How does the cost of multilevel Monte Carlo scale for a nanowire with random dopants?

I simulate a gate-all-around silicon nanowire with random arsenic donors. Each donor charge is shared between mesh nodes by cloud-in-cell weights, and I want the variance of the potential at a fixed point of the wire. A fine mesh makes each sample expensive, while a coarse one biases the result. If I combine meshes in a multilevel estimator, how does the total cost grow as I tighten the rms error? Which regime am I in, and where are the crossovers?

ANSWER

Short version

Let h be the mesh width and τ the rms error. Suppose the bias falls as h^α, the variance of the difference between neighbouring meshes as h^β, and the cost of one sample grows as h^(−γ), with α, β, γ > 0 and α ≥ min(β,γ)/2. For τ → 0 the cost is then at most of order

  τ^(−2)                 if β > γ,
  τ^(−2) (ln τ)²         if β = γ,
  τ^(−2−(γ−β)/α)         if β < γ.

In the logarithm τ is measured in a fixed unit. For the model wire below, α = 2 and β = 4, so the boundary lies at γ = 4.

1. Where the three laws come from

Take meshes h_l = h_0 2^(−l), l = 0…L. Write the fine-mesh mean as the level-0 mean plus the means of the differences P_l − P_(l−1). Estimate each term from N_l independent samples. Within one difference, both meshes see the same donor positions.

Let V_l and C_l be the variance and cost of one sample on level l. Give half of τ² to the squared bias and half to the sampling variance. Minimising Σ N_l C_l at Σ V_l/N_l = τ²/2 gives

  N_l = (2/τ²) √(V_l/C_l) S,   cost = 2S²/τ²,   S = Σ √(V_l C_l).

For l ≥ 1 the terms of S grow as 2^(δl), with δ = (γ−β)/2, and

  Σ_(l=1…L) 2^(δl) = (2^(δL) − 1)/(1 − 2^(−δ)),   or L if δ = 0.

The bias condition makes 2^L proportional to τ^(−1/α). Hence S is bounded for δ < 0, grows as ln(1/τ) for δ = 0, and grows as τ^(−δ/α) for δ > 0. Squaring S gives the three laws.

Rounding N_l up to an integer adds at most Σ C_l, which is of order τ^(−γ/α). This stays within the stated laws if γ ≤ 2α (for β ≥ γ) or β ≤ 2α (for β < γ). That is the condition on α.

2. The wire model and its dimensionless groups

Premises: the wire is depleted and long enough for its ends to drop out, and the gate screens the potential over a length λ. Donors are ionised, carry charge +q each, and form a Poisson process of line density n = N_D A, where A is the cross-section. The potential φ, measured from its donor-free value, obeys

  φ'' − φ/λ² = −(q/εA) Σ_i δ(x − x_i).

In this equation δ(x) is the Dirac function. One donor at distance x contributes K exp(−|x|/λ), with K = qλ/(2εA).

The observable is P = (φ(0) − μ)², where μ = 2Kν is the mean potential. Its mean is the potential variance σ² = K²ν. With C_0 the cost of one coarse sample, cost/C_0 depends on

  ν = nλ (donors per screening length),
  t_0 = h_0/λ (coarsest mesh),
  η = τ/σ² (relative tolerance),
  and the exponent γ.

3. Mesh error: α = 2

Use the three-point difference scheme with a node at x = 0 on every mesh, and set t = h/λ. A unit donor on node j produces at x = 0 the potential

  K r^|j| / √(1 + t²/4),   r = exp(−2 asinh(t/2)).

Cloud-in-cell weights interpolate linearly between these nodal values. Call the resulting function f_h(x). Its integral is 2Kλ for every h, so μ carries no mesh error. Integrating f_h² over all cells gives

  E[P_h]/σ² = B(t) = (1 + t²/3)/(1 + t²/4)^(3/2).

Fine mesh: B = 1 − t²/24 − t⁴/2⁷ + …, so α = 2 and the variance is underestimated.
Coarse mesh: B → 8/(3t), because the charge cloud is then wider than the screening length.
Crossover: the two leading forms, 1 and 8/(3t), meet at h = 8λ/3.

At leading order, the bias condition t_L²/24 ≤ η/√2 requires t_L ≤ √(12√2 η).

4. Difference variance: β = 4

Let f and g be the donor responses on meshes h and h/2. For a Poisson process, Campbell's theorem gives the joint cumulants of the two potentials as n times integrals of products of f and g. Therefore

  Var[P_h − P_(h/2)] = n∫(f² − g²)² dx + 2n²[(∫f²)² + (∫g²)² − 2(∫fg)²].

With u = f − g and w = f + g, twice the square bracket equals ∫u² ∫w² + (∫uw)².

Now expand for small t. Put s = |x|/λ and let m be the distance to the nearest coarse node in units of h. The nodal error and the interpolation error combine to

  u = K t² exp(−s) [m/4 + (s − 3)/32],   w = 2 exp(−s) K.

The average of the squared bracket over one cell is ((s−1)/32)² + 1/(3·2⁸). This yields

  ∫u² = 11 K²λt⁴/(3·2¹¹),
  ∫uw = −K²λt²/32,
  ∫u²w² = 47 K⁴λt⁴/(3·2¹²),

and so

  Var[P_h − P_(h/2)]/σ⁴ = (100 + 47/ν) t⁴/(3·2¹²).

Hence β = 4. The result depends on sharing the donors. If they were redrawn independently for the two meshes, the variances would add instead of cancelling, β would be 0, and the exponent would become −2 − γ/α. That is also the exponent of plain Monte Carlo on the finest mesh.

5. Sparse and dense doping

On the coarsest mesh

  v_0 = Var[P_0]/σ⁴ = 2B² + Q/ν,
  Q = (1 + t² + t⁴/5) / [2(1 + t²/2)(1 + t²/4)^(5/2)],

taken at t = t_0. For t → 0 it becomes v = 2 + 1/(2ν).

Dense, ν → ∞: v = 2[1 + 1/(4ν)], the Gaussian value plus its first correction.
Sparse, ν → 0: v = (1 + 4ν)/(2ν). The level differences also scale as 1/ν, so at fixed η the cost grows as 1/ν.
Crossovers: ν = 1/4 for the observable itself and ν = 47/100 for the level differences.

6. Total cost and its crossovers

A difference sample needs two solves, so C_l = C_0 2^(γl)(1 + 2^(−γ)) for l ≥ 1. Level l pairs the meshes h_l and h_(l−1). With the leading variance law,

  cost/C_0 = (2/η²) [√v_0 + G Σ_(l=1…L) 2^((γ−4)l/2)]²,
  G = t_0² √[(1 + 2^(−γ))(100 + 47/ν)/(3·2⁸)].

The first term is the price of the coarse mesh, and the second is the price of all corrections.

Small t_0: the second term falls as t_0² at fixed L, but C_0 itself rises as t_0^(−γ).

γ near 4: the sum is L[1 + δ(L+1)(ln 2)/2 + …]. The first correction reaches one in magnitude at |γ − 4| = 4/[(L+1) ln 2]. Well inside this band the correction sum is close to L, its value at γ = 4.

γ ≥ 4: the second term grows without bound as η falls. The cost follows τ^(−2) while this term is much smaller than √v_0, and the corrections dominate the cost once it exceeds √v_0.

7. Numbers

The device has N_D = 10¹⁹ cm⁻³, A = 40 nm² and h_0 = 2 nm. I assume λ = 4 nm and a relative permittivity of 11.7. All results below belong to this model wire.

  ν = 1.60
  t_0 = 0.500
  K = 0.0773 V
  σ = 0.0978 V

The wire is on the dense side of both doping crossovers. For the coarsest pair of meshes, the full variance formula divided by its leading t⁴ law gives 1.07.

A tridiagonal solve on a wire of fixed length costs an amount proportional to the number of nodes, so γ = 1. I add γ = 4 and γ = 6 as assumed cost laws to show the other two regimes. "Gain" is the cost of plain Monte Carlo on the finest mesh, (2/η²)(2 + 1/(2ν)) 2^(γL) C_0, divided by the multilevel cost. Costs are in units of C_0, before rounding N_l.

Tolerance η = 0.001, finest level L = 2:
  γ = 1: cost 4.89 × 10⁶, gain 3.79
  γ = 4: cost 5.88 × 10⁶, gain 201
  γ = 6: cost 9.02 × 10⁶, gain 2100

Tolerance η = 0.0001, finest level L = 4:
  γ = 1: cost 4.93 × 10⁸, gain 15.0
  γ = 4: cost 7.42 × 10⁸, gain 4.09 × 10⁴
  γ = 6: cost 4.24 × 10⁹, gain 1.83 × 10⁶

For γ = 1 the corrections, summed over infinitely many levels, add a fraction 0.0457 to √v_0. Your tridiagonal wire is therefore in the τ^(−2) regime, with most of the cost on the coarse mesh.

For γ = 4 the logarithmic term equals √v_0 at L = 14.2, treating L as continuous. This corresponds to η = 4.11 × 10⁻¹¹. At both tolerances above, the (ln τ)² growth is still hidden behind the coarse-mesh term.

For γ = 6 the crossover is at η = 2.16 × 10⁻⁴, between the two tolerances. Below it the cost turns towards τ^(−3). At the tighter tolerance the finest level receives 89.4 samples, so rounding to integers does not change the picture there.

The multilevel costs for γ = 1, 4 and 6 are compared here after multiplication by η², so that a τ^(−2) law appears as a horizontal line; ν = 1.60 and t_0 = 0.500 are fixed, and L is treated as continuous. As η falls, the curve for γ = 1 stays nearly flat and the one for γ = 4 rises slowly. The curve for γ = 6 bends upwards around the marked crossover, where the corrections equal √v_0.

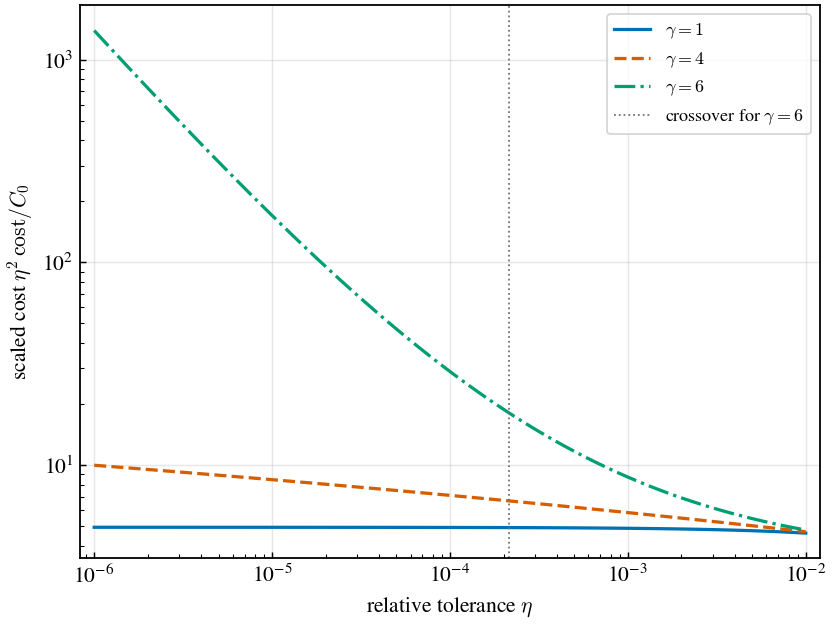

To find your own regime, measure β from pairs of meshes that share donors, measure γ from run times, and compare the two. Then compare √v_0 with the correction sum: that tells you whether the coarse mesh or the corrections dominate the cost at your tolerance.